# Fowler–Nordheim tunnelling through a triangular barrier

A uniform electric field tilts the conduction band edge of an oxide, so that an electron in the adjoining electrode faces a barrier of triangular shape. The current density through this barrier is the electron charge times the rate of arrival times the probability of crossing, summed over the electron states. The probability follows from the semiclassical wave function, the rate of arrival from Fermi–Dirac statistics, and their sum gives the Fowler–Nordheim law.

## 1. Premises and conventions

The emitting electrode fills $x<0$, and an oxide of thickness $t$ begins at $x=0$. The elementary charge $e$ is positive. The symbol $F$ denotes the magnitude of the field in the oxide, which pushes electrons towards positive $x$, and $J$ denotes the magnitude of the current density. Energies are measured from the Fermi level of the emitter. The model has five premises.

1. **Electrons.** They are independent and move in a parabolic band with one valley and two spin states. The effective mass $m$ is isotropic and is the same in emitter and oxide.
2. **Emitter.** It is a degenerate electron gas in equilibrium at temperature $T$. Its band edge is flat up to the interface and lies a distance $W>0$ below the Fermi level.
3. **Barrier.** The oxide band edge starts at the energy $\phi>0$ and falls linearly. The model contains no oxide charge and no image potential. Hence $F=V_{\rm ox}/t$, where $V_{\rm ox}$ is the voltage across the oxide itself.
4. **Crossing.** The interface is flat and there is no scattering. An electron keeps its energy and its wave vector $\mathbf k_\parallel$ parallel to the interface.
5. **Collector.** The far electrode absorbs the arriving electrons, reflects none and supplies none. We represent this by continuing the linear potential to $x\to\infty$. We require $eFt>\phi+W$, so that each state occupied at $T=0$ meets the oxide band edge before the far interface.

The potential energy of an electron is therefore

$$V(x)=\begin{cases}-W, & x<0,\\ \phi-eFx, & x>0.\end{cases}\tag{1}$$

Since $V$ does not depend on the parallel coordinates, the wave function is a plane wave along the interface times a function $\psi(x)$. The total energy splits into $E=\varepsilon+E_\parallel$, with $E_\parallel=\hbar^2k_\parallel^2/2m$. The remainder $\varepsilon$, called the normal energy, enters the one-dimensional Schrödinger equation

$$-\frac{\hbar^2}{2m}\psi''+V(x)\,\psi=\varepsilon\,\psi .\tag{2}$$

The transmission probability $D$ is thus a function of $\varepsilon$ and does not depend on $E_\parallel$. For $-W<\varepsilon<\phi$, the electron sees a barrier of height $U=\phi-\varepsilon$. The barrier ends at the turning point $x_t=U/eF$, where $V(x_t)=\varepsilon$. The wave number in the emitter and the local decay constant in the barrier are

$$k=\frac{\sqrt{2m(W+\varepsilon)}}{\hbar},\qquad \kappa(x)=\frac{\sqrt{2m(U-eFx)}}{\hbar}.$$

We write $\kappa_s=\kappa(0)$ for the decay constant at the emitting interface.

## 2. The semiclassical exponent

Inside the barrier, equation (2) reads $\psi''=\kappa^2\psi$. The substitution $\psi=\exp S(x)$ turns it into

$$S'^2+S''=\kappa^2 .$$

The semiclassical, or Wentzel–Kramers–Brillouin (WKB), method assumes that $\kappa$ changes little over one decay length, that is, $|\kappa'|\ll\kappa^2$. To leading order we then drop $S''$ and obtain $S'=\pm\kappa$. For the next order we put $S'=\pm\kappa+\sigma$ and drop $\sigma^2$ and $\sigma'$. This leaves $2\kappa\sigma+\kappa'=0$, so $\sigma=-\kappa'/2\kappa$. Integration gives the two WKB waves

$$\psi_\pm(x)\propto\frac{1}{\sqrt{\kappa(x)}}\exp\left(\pm\int_x^{x_t}\kappa(x')\,dx'\right).\tag{3}$$

The exponential factor of $\psi_+$ falls by $\exp(-K_\varepsilon)$ between the interface and the turning point, where $K_\varepsilon$ is the integral of $\kappa$ across the barrier at the normal energy $\varepsilon$. With the substitution $y=U-eFx$,

$$K_\varepsilon=\int_0^{x_t}\kappa\,dx=\frac{\sqrt{2m}}{\hbar eF}\int_0^{U}\sqrt y\,dy=\frac{2\sqrt{2m}\,U^{3/2}}{3\hbar eF}.$$

A probability is the square of an amplitude, so the exponent that enters the transmission is

$$2K_\varepsilon=\frac{4\sqrt{2m}\,(\phi-\varepsilon)^{3/2}}{3\hbar eF}=\frac{4}{3}\,\kappa_s x_t .\tag{4}$$

The last form explains the power $3/2$. The decay constant grows as $U^{1/2}$, and the width grows as $U$. The field enters through the width, which is proportional to $1/F$.

The WKB condition can be expressed through $K_\varepsilon$. Differentiating $\kappa^2$ gives $\kappa'=-meF/\hbar^2\kappa$, and equation (4) can be written $K_\varepsilon=\hbar^2\kappa_s^3/3meF$. At the interface, therefore,

$$\frac{|\kappa'|}{\kappa^2}=\frac{meF}{\hbar^2\kappa_s^3}=\frac{1}{3K_\varepsilon}.\tag{5}$$

The WKB waves apply there if $K_\varepsilon\gg1$.

## 3. The transmission probability

Two points need separate treatment before the waves (3) yield a probability. At the turning point $\kappa$ vanishes, so the WKB condition does not hold. At the interface the potential jumps, so the waves on its two sides have to be matched.

### Through the turning point

Define a length $\ell$ and a dimensionless coordinate $z$ by

$$\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad z=\frac{x_t-x}{\ell}.$$

Then $\kappa^2=z/\ell^2$, and for all $x>0$ equation (2) becomes Airy's equation, $d^2\psi/dz^2=z\psi$. Its independent solutions are $\mathrm{Ai}(z)$ and $\mathrm{Bi}(z)$. A prime on these two functions means a derivative with respect to $z$, and their Wronskian is $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$.

Premise 5 demands a wave that travels towards positive $x$ beyond the barrier. We take the time dependence as $\exp(-iE\tau/\hbar)$, with $\tau$ the time. The required solution is

$$\psi=\mathrm{Bi}(z)+i\,\mathrm{Ai}(z),$$

because its asymptotic form for $z\to-\infty$,

$$\psi\simeq\frac{1}{\sqrt\pi\,|z|^{1/4}}\exp\left[i\left(\frac{2}{3}|z|^{3/2}+\frac\pi4\right)\right],$$

has a phase that increases with $x$. Using $d/dx=-\ell^{-1}d/dz$ and the Wronskian, we find the transmitted probability flux

$$j_{\rm out}=\frac{\hbar}{m}\,\mathrm{Im}\left(\psi^*\frac{d\psi}{dx}\right)=\frac{\hbar}{\pi m\ell}.$$

### Across the interface

In the emitter, the wave is $C_{\rm in}\exp(ikx)+C_{\rm r}\exp(-ikx)$, an incident part plus a reflected part. The potential step is finite and the mass is the same on both sides, so $\psi$ and $d\psi/dx$ are continuous at $x=0$:

$$C_{\rm in}+C_{\rm r}=\mathrm{Bi}+i\,\mathrm{Ai},\qquad ik\,(C_{\rm in}-C_{\rm r})=-\frac{\mathrm{Bi}'+i\,\mathrm{Ai}'}{\ell}.$$

Here the Airy functions are taken at $z_s=x_t/\ell=(\kappa_s\ell)^2$. With $q=k\ell$, eliminating $C_{\rm r}$ gives

$$2C_{\rm in}=\left(\mathrm{Bi}-\frac{\mathrm{Ai}'}{q}\right)+i\left(\mathrm{Ai}+\frac{\mathrm{Bi}'}{q}\right).$$

The incident flux is $j_{\rm in}=\hbar k|C_{\rm in}|^2/m$, so $D=j_{\rm out}/j_{\rm in}=1/(\pi q|C_{\rm in}|^2)$. In $4|C_{\rm in}|^2$ the cross terms combine through the Wronskian into $2/\pi q$. The result is

$$D(\varepsilon)=\frac{4q}{2q+\pi q^2\left(\mathrm{Ai}^2+\mathrm{Bi}^2\right)+\pi\left(\mathrm{Ai}'^2+\mathrm{Bi}'^2\right)}.\tag{6}$$

No condition on the size of $K_\varepsilon$ has entered equation (6).

### The semiclassical limit

For $z\gg1$, with $\zeta=\tfrac{2}{3}z^{3/2}$, the asymptotic forms are

$$\mathrm{Bi}\simeq\frac{\exp\zeta}{\sqrt\pi\,z^{1/4}},\qquad \mathrm{Bi}'\simeq\frac{z^{1/4}\exp\zeta}{\sqrt\pi},$$

while $\mathrm{Ai}$ and $\mathrm{Ai}'$ carry the factor $\exp(-\zeta)$. Since $\kappa=\sqrt z/\ell$, the quantity $\zeta$ equals the integral in equation (3). Thus $\mathrm{Bi}$ and $\mathrm{Ai}$ go over into the WKB waves $\psi_+$ and $\psi_-$, and at the interface $\zeta=K_\varepsilon$.

For $K_\varepsilon\gg1$ we keep the terms in the denominator of equation (6) that grow as $\exp(2K_\varepsilon)$. Their sum is $(q^2+z_s)\exp(2K_\varepsilon)/\sqrt{z_s}$. Inserting $q=k\ell$ and $\sqrt{z_s}=\kappa_s\ell$ gives

$$D(\varepsilon)\simeq P(\varepsilon)\exp(-2K_\varepsilon),\qquad P=\frac{4k\kappa_s}{k^2+\kappa_s^2}=\frac{4\sqrt{(W+\varepsilon)(\phi-\varepsilon)}}{W+\phi}.\tag{7}$$

The prefactor $P$ comes from the matching at the step. It obeys $0<P\le2$, because $k^2+\kappa_s^2\ge2k\kappa_s$. At a given energy it does not depend on the field, so the field dependence of equation (7) resides in the exponent.

## 4. The supply of electrons

With two spin states, the emitter has $\frac{2}{(2\pi)^3}d^3k$ states per unit volume in an element $d^3k$ of wave vector space. Each is occupied with probability $f(E)=1/[1+\exp(E/k_BT)]$, where $k_B$ is Boltzmann's constant. A state with $k_x>0$ approaches the interface at the speed $\hbar k_x/m$. By premise 5 there is no reverse current, so

$$J=\frac{2e}{(2\pi)^3}\int_{k_x>0}\frac{\hbar k_x}{m}\,f(E)\,D(\varepsilon)\,dk_x\,d^2k_\parallel .$$

We change to energies as variables. From $\varepsilon=\hbar^2k_x^2/2m-W$ follows $(\hbar k_x/m)\,dk_x=d\varepsilon/\hbar$. Integration over the direction of $\mathbf k_\parallel$ gives $d^2k_\parallel=2\pi k_\parallel\,dk_\parallel=(2\pi m/\hbar^2)\,dE_\parallel$. Collecting the constants,

$$J=\frac{em}{2\pi^2\hbar^3}\int_{-W}^{\infty}N(\varepsilon)\,D(\varepsilon)\,d\varepsilon .\tag{8}$$

The supply function $N$, which has the dimension of an energy, sums the occupation over the parallel motion:

$$N(\varepsilon)=\int_0^\infty f(\varepsilon+E_\parallel)\,dE_\parallel=k_BT\,\ln\left[1+\exp\left(-\frac{\varepsilon}{k_BT}\right)\right].\tag{9}$$

At $T=0$ the states are filled up to $E=0$. Then $N=-\varepsilon$ for $\varepsilon<0$ and $N=0$ for $\varepsilon>0$. Going down from the Fermi level, the supply grows linearly while the barrier gets higher and wider. The integral (8) weighs these two trends against each other.

## 5. The Fowler–Nordheim law

Let $K_F$ be the value of $K_\varepsilon$ at the Fermi level, $\varepsilon=0$. Equation (4) then reads $2K_\varepsilon=2K_F(1-\varepsilon/\phi)^{3/2}$. Its slope at $\varepsilon=0$ defines the decay energy $\Delta$:

$$\frac1\Delta=-\left.\frac{d(2K_\varepsilon)}{d\varepsilon}\right|_{0}=\frac{3K_F}{\phi},\qquad \Delta=\frac{\hbar eF}{2\sqrt{2m\phi}}.\tag{10}$$

We measure the depth below the Fermi level in this unit, $s=-\varepsilon/\Delta$, so that the emitter band edge lies at $w=W/\Delta$. The exponent becomes

$$2K_\varepsilon=2K_F\left(1+\frac{s}{3K_F}\right)^{3/2}=2K_F+s+\frac{s^2}{12K_F}+\dots\tag{11}$$

At $T=0$ the supply is $N=s\Delta$, and equation (8) takes the form

$$J=\frac{em\Delta^2}{2\pi^2\hbar^3}\int_0^{w}s\,D(-s\Delta)\,ds .\tag{12}$$

The elementary Fowler–Nordheim law follows from equations (7) and (12) by three simplifications.

- **Linear exponent.** For $K_F\gg1$ we stop the series (11) after the term $s$.
- **Deep band.** For $w\gg1$ we move the upper limit of the integral to infinity.
- **Unit prefactor.** We put $P=1$. This is a convention that defines the elementary law, and Section 6 restores the factor.

The transmission is then $\exp(-2K_F)\exp(-s)$, and the remaining integral is

$$\int_0^\infty s\exp(-s)\,ds=1 .$$

By equation (10), $\Delta^2=\hbar^2e^2F^2/8m\phi$. The factor in front of the integral is therefore

$$\frac{em}{2\pi^2\hbar^3}\cdot\frac{\hbar^2e^2F^2}{8m\phi}=\frac{e^3F^2}{16\pi^2\hbar\phi},$$

and we arrive at the **Fowler–Nordheim law**:

$$\boxed{J_{\rm FN}=\frac{e^3F^2}{16\pi^2\hbar\,\phi}\exp(-2K_F),\qquad 2K_F=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar eF}}\tag{13}$$

It rests on premises 1 to 5, on $T=0$, on $K_F\gg1$ and $w\gg1$, and on the convention $P=1$.

The factor $F^2$ comes from $\Delta^2$. One power of $\Delta$ is the range of normal energies that contribute, and the other is the range of parallel energies available to them. The mass cancels from the prefactor, since the constant in equation (8) is proportional to $m$ and $\Delta^2$ to $1/m$. The weight $s\exp(-s)$ peaks at a normal energy $\Delta$ below the Fermi level, and its mean lies $2\Delta$ below it.

For practical use, let $m_0$ be the free-electron mass, and insert $\phi$ in eV and $F$ in V/nm. Then

- the exponent is $2K_F=$ 6.83 $\times\,(m/m_0)^{1/2}\,\phi^{3/2}/F$;
- the current density in A/cm² is $J_{\rm FN}=$ 1.54 × 10⁸ $\times\,(F^2/\phi)\exp(-2K_F)$.

## 6. The effect of each simplification

We now undo the three simplifications and the condition $T=0$ one at a time, keeping the others in place.

**Curvature of the exponent.** The second derivative of the exponent (11) with respect to $s$ is positive and decreases for $s\ge0$. By Taylor's theorem, the omitted part of the exponent lies between 0 and $s^2/12K_F$. We use $\exp(-y)\ge1-y$ and $\int_0^\infty s^3\exp(-s)\,ds=6$ to obtain

$$1-\frac{1}{2K_F}\le\frac{J}{J_{\rm FN}}\le1 .\tag{14}$$

**Finite band depth.** With the upper limit $w$ kept, integration by parts gives

$$\frac{J}{J_{\rm FN}}=\int_0^w s\exp(-s)\,ds=1-(1+w)\exp(-w).\tag{15}$$

**Step prefactor.** At $T=0$, let $F\to0$ at fixed $W$ and $\phi$, with the thickness $t$ growing so that premise 5 continues to hold. Then $\Delta\to0$, and at each $s$ the prefactor $P(-s\Delta)$ tends to $P(0)$. The integrand is bounded by twice the weight $s\exp(-s)$, so the limit may be taken under the integral:

$$\frac{J}{J_{\rm FN}}\to P(0)=\frac{4\sqrt{W\phi}}{W+\phi}.\tag{16}$$

In the same limit the ratios (14) and (15) tend to 1. 

**Temperature.** We insert the supply (9) into equation (8), with $D=\exp(-2K_F)\exp(\varepsilon/\Delta)$ extended over all $\varepsilon$. At high energy the integrand varies as $\exp(\varepsilon/\Delta-\varepsilon/k_BT)$, so the integral converges if $p=k_BT/\Delta<1$. Since $dN/d\varepsilon=-f(\varepsilon)$, integration by parts followed by the substitution $y=\exp(\varepsilon/k_BT)$ gives

$$\int_{-\infty}^{\infty}N\exp(\varepsilon/\Delta)\,d\varepsilon=\Delta\int_{-\infty}^{\infty}f\exp(\varepsilon/\Delta)\,d\varepsilon=\Delta\,k_BT\int_0^\infty\frac{y^{p-1}}{1+y}\,dy .$$

The last integral is Euler's, with the value $\pi/\sin\pi p$. At $T=0$ the left side equals $\Delta^2$, so

$$\frac{J}{J_{\rm FN}}=\frac{\pi p}{\sin\pi p},\qquad 0<p<1 .\tag{17}$$

## 7. The Fowler–Nordheim plot and sensitivities

Define the characteristic field $F_0=2K_FF$, which does not depend on $F$. With $J$ and $F$ expressed in fixed units, the logarithm of equation (13) is

$$\ln\frac{J_{\rm FN}}{F^2}=\ln\frac{e^3}{16\pi^2\hbar\phi}-\frac{F_0}{F},\qquad F_0=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar e}.\tag{18}$$

A plot of $\ln(J_{\rm FN}/F^2)$ against $1/F$ is a straight line of slope $-F_0$. The slope fixes the product $m\phi^3$, so a barrier height extracted from it depends on the mass adopted, as $m^{-1/3}$. A constant factor such as $P(0)$ shifts the line and leaves its slope unchanged.

Differentiating equation (13) gives the sensitivities

$$\frac{\partial\ln J_{\rm FN}}{\partial\ln F}=2+2K_F,\qquad \frac{\partial\ln J_{\rm FN}}{\partial\ln\phi}=-(1+3K_F).\tag{19}$$

At fixed oxide voltage, $F=V_{\rm ox}/t$. To first order, a relative increase in thickness then lowers the current by $2+2K_F$ times that relative amount.

## 8. Numerical illustration: injection in a flash memory cell

Consider injection from silicon into the SiO₂ tunnel oxide of a flash cell at a field of 10 MV/cm, or 1.0 V/nm. We represent the stack by the model of Section 1 with the following assumed parameters. All results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Barrier height $\phi$ | 3 eV |
| Mass ratio $m/m_0$ | 0.5 |
| Emitter band depth $W$ | 0.3 eV |
| Oxide thickness $t$ | 8 nm |
| Side of the square injecting area | 100 nm |

**Checking the premises.** The oxide voltage is 8.0 V. It exceeds $(\phi+W)/e=$ 3.3 V, as premise 5 requires. At the Fermi level the barrier is $x_t=$ 3 nm wide. The exponent is $2K_F=$ 25.1, and the WKB parameter of equation (5) is $1/3K_F=$ 0.0266. The decay energy is $\Delta=$ 79.7 meV, which makes $w=$ 3.76.

**The current.** The prefactor of equation (13) is 5.14 × 10⁷ A/cm², and the exponential is 1.26 × 10⁻¹¹. Their product is

$J_{\rm FN}=$ 6.47 × 10⁻⁴ A/cm².

Through the injecting area this is a current of 6.47 × 10⁻¹⁴ A, or 4.04 × 10⁵ electrons per second. The Fowler–Nordheim plot has the characteristic field $F_0=$ 251 MV/cm.

**Undoing the simplifications.** The table evaluates equation (12) at $T=0$, each row keeping the refinements of the rows above it. The last three rows are numerical integrals.

| Treatment | $J$ in A/cm² | $J/J_{\rm FN}$ |
|---|---|---|
| Elementary law (13) | 6.47 × 10⁻⁴ | 1 |
| Finite band depth (15) | 5.75 × 10⁻⁴ | 0.890 |
| Unexpanded exponent (4) | 5.62 × 10⁻⁴ | 0.870 |
| Prefactor $P(\varepsilon)$ of equation (7) | 4.82 × 10⁻⁴ | 0.746 |
| Airy transmission (6) | 4.89 × 10⁻⁴ | 0.756 |

The last two rows show that the semiclassical transmission (7) gives a current 1.4 % below that of equation (6). The elementary law lies above the Airy result by a factor of 1.32. Separately, at 300 K we have $p=$ 0.324, and equation (17) raises the elementary current by a factor of 1.20.

The scaled integrand $s\,D(-s\Delta)\exp(2K_F)$ of equation (12) is plotted against the depth $s$ for $T=0$, $F=$ 10 MV/cm and the assumed parameters, so that the area under each curve is the corresponding ratio $J/J_{\rm FN}$ in the table. The emitter band edge at $w=$ 3.76 cuts off the tail of the elementary weight, and the prefactor $P$, which vanishes at that edge, further suppresses the deep states. The curvature of the exponent changes little, and the semiclassical transmission (7) nearly coincides with the Airy result (6).

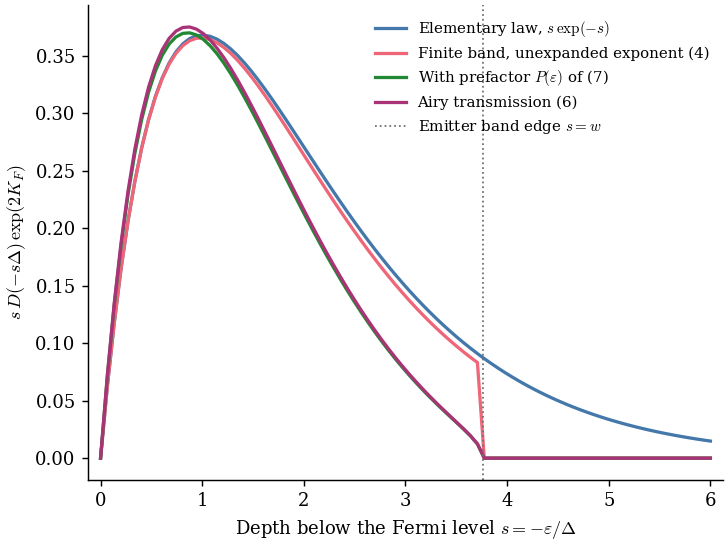

**Sensitivity.** The logarithmic derivatives (19) are 27.1 for the field and −38.6 for the barrier height. According to equation (13), the current rises tenfold when the field is raised to 10.9 MV/cm. Lowering the field by 1.0 % brings the elementary current down to the value in the last row of the table. Raising the barrier by 0.1 eV multiplies the current by 0.273. In this model, that change of barrier height has a larger effect on the current than all the refinements in the table together.